Exchange levels of four ⁸⁷Sr atoms with SU(10) spin: Schur–Weyl duality and the hook-content formula

Problem

Model ⁸⁷Sr atoms in an optical lattice as fermions with N = 10 nuclear-spin states, m = −9/2, …, 9/2. Four atoms occupy an isolated cluster of four sites, with one orbital per site. An atom hops along a bond with amplitude −t, and two atoms on one site have the interaction energy U. Hopping and interaction are assumed to be independent of m and to leave m unchanged, which gives the model its SU(10) symmetry. The assumed values are t/h = 200 Hz and U/h = 4000 Hz, where h is Planck's constant; all numerical results are those of this model. Work with one atom on each site and to second order in t/U. Let P_ij be the operator that interchanges the spin states of sites i and j.

(a) Show that the spin Hamiltonian is H = J Σ (P_ij − 1), summed over the bonds, and find J.

(b) For n sites and any N, decompose the spin space under the permutation group S_n and the unitary group U(N). Derive the dimension of each block and the value that Ω = Σ_(i<j) P_ij takes on it.

(c) List the blocks for n = 4 and N = 10. Find the levels and degeneracies of a tetrahedron, in which all six pairs of sites are bonds.

(d) Find the levels and degeneracies of a square plaquette, in which the four edges are bonds.

(e) The plaquette is in canonical equilibrium over all its spin states at T = 1 nK. Find the probability of each block, the mean energy and the entropy per atom. At what temperature does the ground level hold half of the population?

(f) Find the ground level of the plaquette when the atoms are restricted to 2, 3 or 4 of the spin states.

Solution

(a) The exchange Hamiltonian

Consider one bond with sites L and R, and write |LR⟩ for the orbital state with the first atom on L and the second on R. The total state of two fermions is antisymmetric. A symmetric spin state (P = +1) therefore goes with the orbital state (|LR⟩ − |RL⟩)/√2. The hopping amplitudes from its two terms cancel, and its energy stays zero.

An antisymmetric spin state (P = −1) goes with (|LR⟩ + |RL⟩)/√2. Hopping couples this state to (|LL⟩ + |RR⟩)/√2, of energy U, with the matrix element −2t. The lower eigenvalue of the resulting 2 × 2 problem is

[U − √(U² + 16t²)]/2 = −4t²/U + O(t⁴/U³).

Since (1 − P)/2 projects on the antisymmetric spin states, the bond contributes −(4t²/U)(1 − P)/2. In a larger cluster the first hop leaves one site empty and the second must refill it, so both hops use the same bond. To second order the bond terms therefore add:

H = J Σ_bonds (P_ij − 1),  J = 2t²/U.  (1)

With the assumed parameters,

J/h = 2 × (200 Hz)²/(4000 Hz) = 20 Hz,

J/k_B = (h/k_B)(J/h) = (0.0480 nK/Hz) × (20 Hz) = 0.960 nK.

(b) The decomposition of the spin space

Conventions. Let V = ℂ^N be the spin space of one site, so that n sites have the space V^⊗n of dimension N^n. A permutation σ in S_n permutes the factors. A matrix u in U(N) acts as u^⊗n, the same transformation on each factor. These two actions commute.

A shape λ = [λ₁, λ₂, …] is a diagram of n boxes in left-aligned rows of lengths λ₁ ≥ λ₂ ≥ …, with rows counted downward. The box in row a and column b has the content c = b − a. Its hook length ℓ is 1 plus the number of boxes to its right in the same row plus the number below it in the same column. A standard tableau τ is a filling of the shape with 1, …, n that increases along rows and down columns, and c_k(τ) is the content of the box that holds k.

We use two theorems on the symmetric group. First, its irreducible representations S^λ are labelled by the shapes, and their dimensions are given by the hook-length formula

f_λ = n!/∏ ℓ,  (2)

with the product over all boxes. Second, S^λ has an orthonormal basis |τ⟩, labelled by the standard tableaux, in which the transposition s_k = P_(k,k+1) takes Young's orthogonal form

s_k|τ⟩ = (1/r)|τ⟩ + √(1 − 1/r²)|τ′⟩,  r = c_(k+1)(τ) − c_k(τ).  (3)

Here τ′ is τ with k and k + 1 interchanged. If these two numbers are neighbours in a row or in a column, τ′ is not standard, r is +1 or −1 respectively, and the second term is absent.

Step 1: duality. Every representation of a finite group is a direct sum of irreducible ones. Collecting the copies of each S^λ gives

V^⊗n = ⊕_λ S^λ ⊗ W_λ,  (4)

where the permutations act on the first factor and the dimension d_λ of W_λ counts the copies. By Schur's lemma, the operators that commute with all permutations are those of the form ⊕ 1 ⊗ B_λ, with an arbitrary operator B_λ on each W_λ. We show that the operators u^⊗n span this whole set.

An operator on V^⊗n is a sum of products A₁ ⊗ … ⊗ A_n of N × N matrices. It commutes with all permutations if and only if it is unchanged when the factors are permuted, that is, if it is a sum of symmetrized products. The symmetrized product of A₁, …, A_n is the coefficient of z₁⋯z_n in (z₁A₁ + … + z_nA_n)^⊗n. The commuting operators are therefore spanned by the powers A^⊗n.

Now let φ be a linear functional that vanishes on every u^⊗n. Write u = exp(iQ) with Q Hermitian. Then φ(exp(iQ)^⊗n) is an entire function of the N² real coordinates of Q, and since it vanishes for all their real values it vanishes for complex values too. For complex Q the matrices exp(iQ) fill a neighbourhood of the unit matrix, so the polynomial φ(A^⊗n) vanishes identically. Hence the u^⊗n have the same span as the A^⊗n.

Linear combinations of the u^⊗n thus produce any operator on one W_λ together with zero on all the others. It follows that each nonzero W_λ is an irreducible representation of U(N) and that different shapes give inequivalent representations. This is Schur–Weyl duality. Each u is a phase times an element of SU(N), and the phase acts on V^⊗n as a scalar, so W_λ is irreducible under SU(N) as well.

Step 2: contents as eigenvalues. Define the Jucys–Murphy operators

X₁ = 0,  X_k = P_1k + P_2k + … + P_(k−1,k).

Their sum is Ω, and they obey X_(k+1) = s_k X_k s_k + s_k. We prove by induction that

X_k|τ⟩ = c_k(τ)|τ⟩.  (5)

For k = 1 this holds because 1 stands in the corner box, of content zero. Suppose that it holds for k, and put γ = c_k(τ), so that c_(k+1)(τ) = γ + r. If τ′ is not standard, s_k acts on |τ⟩ as the number r = ±1, and the recursion gives the eigenvalue γ + r at once. Otherwise consider the plane spanned by |τ⟩ and |τ′⟩. With q = √(1 − 1/r²), and with matrices written row by row,

s_k = [[1/r, q], [q, −1/r]],  X_k = diag(γ, γ + r).

Multiplication gives

X_k s_k + 1 = [[(γ + r)/r, γq], [(γ + r)q, −γ/r]] = s_k diag(γ + r, γ).

Multiplying from the left by s_k and using s_k² = 1 yields X_(k+1) = diag(γ + r, γ), which is (5) for k + 1.

Each box holds one number, so the sum of (5) over k is the same for all tableaux of a shape. On the whole block S^λ ⊗ W_λ, therefore, Ω is the number

κ_λ = Σ_boxes c = ½ Σ_a λ_a(λ_a − 2a + 1).  (6)

The second form follows by summing b − a over b = 1, …, λ_a in each row.

Step 3: the dimension of W_λ. A product state |m₁, …, m_n⟩ is unchanged by σ when m is constant along each cycle of σ. If σ has ν(σ) cycles, fixed points included, its trace on V^⊗n is therefore

tr σ = N^ν(σ).  (7)

The characters χ_λ of S^λ are real, because the matrices (3) are real. Character orthogonality then gives the number of copies of S^λ as

d_λ = (1/n!) Σ_σ N^ν(σ) χ_λ(σ).

This is 1/n! times the trace on S^λ of the operator G_n = Σ_σ N^ν(σ) σ, which can be factorized. Each permutation of k objects arises in one way from a permutation ρ of the first k − 1. Either k is left fixed, which adds one cycle, or ρ is multiplied by one of the P_ik with i < k, which inserts k into an existing cycle and keeps the number of cycles. Thus G_k = G_(k−1)(N + X_k), with G₁ = N, and

G_n = (N + X₁)(N + X₂)⋯(N + X_n).  (8)

By (5), G_n acts on S^λ as the number ∏(N + c), so its trace is f_λ ∏(N + c). Inserting (2) gives the hook-content formula

d_λ = ∏_boxes (N + c)/ℓ.  (9)

A shape with more than N rows contains the box in row N + 1 and column 1, whose content is −N, and so d_λ = 0. In a shape with at most N rows every content is at least 1 − N, and d_λ is positive. The sum (4) therefore runs over the shapes with at most N rows, and comparing dimensions gives

N^n = Σ_λ f_λ d_λ.  (10)

The Hamiltonian (1) is a linear combination of permutations, so on each block it acts on the factor S^λ. Its energies are the eigenvalues of matrices of size f_λ that do not contain N, and each such eigenvalue occurs d_λ times.

(c) Four sites and the tetrahedron

There are five shapes with four boxes. In the table, contents and hook lengths are listed row by row, with a slash between rows.

Shape | contents | hook lengths | ∏ ℓ | f_λ | κ_λ
[4] | 0, 1, 2, 3 | 4, 3, 2, 1 | 24 | 1 | 6
[3,1] | 0, 1, 2 / −1 | 4, 2, 1 / 1 | 8 | 3 | 2
[2,2] | 0, 1 / −1, 0 | 3, 2 / 2, 1 | 12 | 2 | 0
[2,1,1] | 0, 1 / −1 / −2 | 4, 1 / 2 / 1 | 8 | 3 | −2
[1,1,1,1] | 0 / −1 / −2 / −3 | 4 / 3 / 2 / 1 | 24 | 1 | −6

Formula (9), evaluated at N = 10, gives

d_[4] = N(N + 1)(N + 2)(N + 3)/24 = 715,
d_[3,1] = N(N + 1)(N + 2)(N − 1)/8 = 1485,
d_[2,2] = N²(N + 1)(N − 1)/12 = 825,
d_[2,1,1] = N(N + 1)(N − 1)(N − 2)/8 = 990,
d_[1,1,1,1] = N(N − 1)(N − 2)(N − 3)/24 = 210.

The last number is the binomial coefficient that counts the choices of four different values of m, each of which gives one totally antisymmetric spin state.

On the tetrahedron the sum in (1) contains all six pairs, so H = J(Ω − 6). By (6) each block is a single level, of energy J(κ_λ − 6) and degeneracy f_λ d_λ.

Shape | E/J | E/h in Hz | degeneracy
[1,1,1,1] | −12 | -240 | 210
[2,1,1] | −8 | -160 | 2970
[2,2] | −6 | -120 | 1650
[3,1] | −4 | -80 | 4455
[4] | 0 | 0 | 715

The degeneracies add up to 10000 = N⁴, as (10) requires.

(d) The square plaquette

Number the sites so that 1 and 2 lie on one diagonal and 3 and 4 on the other. The edges are then 13, 14, 23 and 24, which are all pairs except the diagonals, and

H = J(Ω − P₁₂ − P₃₄ − 4).

The operators Ω, P₁₂ and P₃₄ commute with one another. If p and p′ are the eigenvalues ±1 of P₁₂ and P₃₄, the energies are

E = J(κ_λ − p − p′ − 4).  (11)

The pairs (p, p′) that occur in a shape follow from (3). The number 2 stands either beside 1, giving p = +1, or below it, giving p = −1. The numbers 3 and 4 fill the two remaining boxes. If these boxes lie in one row, p′ = +1, and if they lie in one column, p′ = −1. If they share neither a row nor a column, there are two tableaux, on which s₃ is a traceless 2 × 2 matrix with square 1; both signs of p′ then occur once.

In [3,1], for example, placing 2 beside 1 leaves two boxes in different rows and columns, which gives (+,+) and (+,−). Placing 2 below 1 leaves two boxes in the first row, which gives (−,+). The same rule applied to all five shapes yields:

Shape | pairs (p, p′) | E/J, in the same order
[4] | (+,+) | 0
[3,1] | (+,+), (+,−), (−,+) | −4, −2, −2
[2,2] | (+,+), (−,−) | −6, −2
[2,1,1] | (+,−), (−,+), (−,−) | −6, −6, −4
[1,1,1,1] | (−,−) | −8

Each entry stands for one SU(10) multiplet of d_λ states. The spectrum consists of five equally spaced levels E_k = (2k − 8)J, with k = 0, …, 4, and their degeneracies g_k are found by collecting entries.

k | E_k/h in Hz | g_k
0 | -160 | d_[1,1,1,1] = 210
1 | -120 | d_[2,2] + 2d_[2,1,1] = 2805
2 | -80 | d_[3,1] + d_[2,1,1] = 2475
3 | -40 | 2d_[3,1] + d_[2,2] = 3795
4 | 0 | d_[4] = 715

The gap above the ground level is 2J, with 2J/h = 40 Hz and 2J/k_B = 1.92 nK.

The trace formula (7) provides a check that uses no tableaux. Let K = H/J + 4 be the sum of the four edge transpositions; its eigenvalues are 2k − 4. A transposition of four objects has three cycles, so tr K = 4N³ = 4000. The square K² contains four identity terms and twelve products of two different transpositions, each product having two cycles, so tr K² = 4N⁴ + 12N² = 41200. The table gives the same values:

Σ g_k(2k − 4) = 4000,  Σ g_k(2k − 4)² = 41200.

(e) The plaquette at finite temperature

Define the dimensionless quantities

x = J/(k_B T) = (0.960 nK)/(1 nK) = 0.960,  y = exp(−2x) = 0.147.

With energies measured from the ground level, the partition function is

Z = g₀ + g₁y + g₂y² + g₃y³ + g₄y⁴ = 687.  (12)

The probability w_λ of a block is d_λ times the sum of the Boltzmann factors of its f_λ entries in part (d), divided by Z:

w_[1,1,1,1] = d_[1,1,1,1]/Z = 0.306,
w_[2,1,1] = d_[2,1,1](2y + y²)/Z = 0.454,
w_[2,2] = d_[2,2](y + y³)/Z = 0.180,
w_[3,1] = d_[3,1](y² + 2y³)/Z = 0.0601,
w_[4] = d_[4]y⁴/Z = 4.81 × 10⁻⁴.

The most probable shape is [2,1,1], although the ground level belongs to [1,1,1,1]. The two multiplets of [2,1,1] at k = 1 together hold 9.43 times as many states as the ground level, and this ratio outweighs the Boltzmann factor y.

The plot below shows the five probabilities w_λ of the plaquette against temperature, for N = 10 and J/h = 20 Hz. The ground block [1,1,1,1] holds more than half of the population below the marked temperature of 0.722 nK, which is derived at the end of this part. On warming, first [2,1,1] and then [3,1] becomes the most probable shape, and for k_B T ≫ J each probability approaches the block's share f_λ d_λ/N⁴ of all spin states.

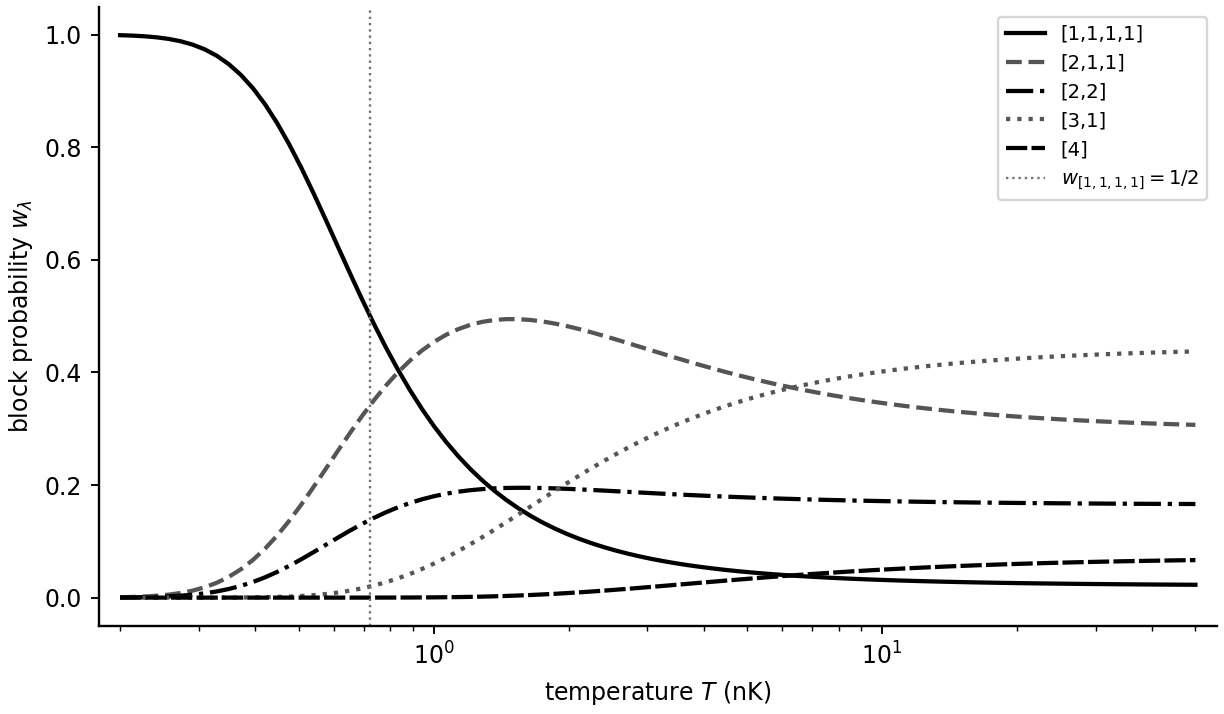

The mean level index is ⟨k⟩ = Σ k g_k y^k/Z = 0.808. The mean energy is therefore

⟨E⟩/h = (2⟨k⟩ − 8) × 20 Hz = −128 Hz.

A state in level k has the probability y^k/Z. The Gibbs entropy is then S = k_B(ln Z + 2x⟨k⟩), and the entropy per atom is

S/4 = 2.02 k_B.

It lies between the limit (k_B/4) ln g₀ = 1.34 k_B for T → 0 and the limit k_B ln N = 2.30 k_B that the spin Hamiltonian (1) gives for k_B T ≫ J.

The ground level holds half of the population when Z = 2g₀, that is, when

g₁y + g₂y² + g₃y³ + g₄y⁴ = g₀.

The left side increases with y, from zero at y = 0 to a value above g₀ at y = 1, so there is a single root in this interval. It is y = 0.0701, which corresponds to

T = (2J/k_B)/ln(1/y) = (1.92 nK)/2.66 = 0.722 nK.

(f) Fewer spin states

Permutations conserve the number of atoms in each state m. Atoms restricted to N′ of the states therefore stay in the subspace (ℂ^N′)^⊗4. The energies (11) are unchanged, and the multiplet dimensions follow from (9) with N′ in place of N.

For N′ = 2 the shapes [2,1,1] and [1,1,1,1] have too many rows and are absent. The ground level comes from [2,2] and has E/h = −6J/h = -120 Hz. Its degeneracy is d_[2,2] = 1, so it is an SU(2) singlet.

For N′ = 3 the shape [2,1,1] is present, while [1,1,1,1] is still absent. The ground energy remains −6J, and its degeneracy is d_[2,2] + 2d_[2,1,1] = 6 + 2 × 3 = 12.

For N′ = 4 the single column is allowed, and the ground energy falls to E/h = −8J/h = -160 Hz. Its degeneracy is d_[1,1,1,1] = 1, so it is an SU(4) singlet. For larger N′ the ground energy stays at −8J and the degeneracy is the binomial coefficient N′!/[4!(N′ − 4)!], which reaches 210 when all 10 nuclear-spin states are available.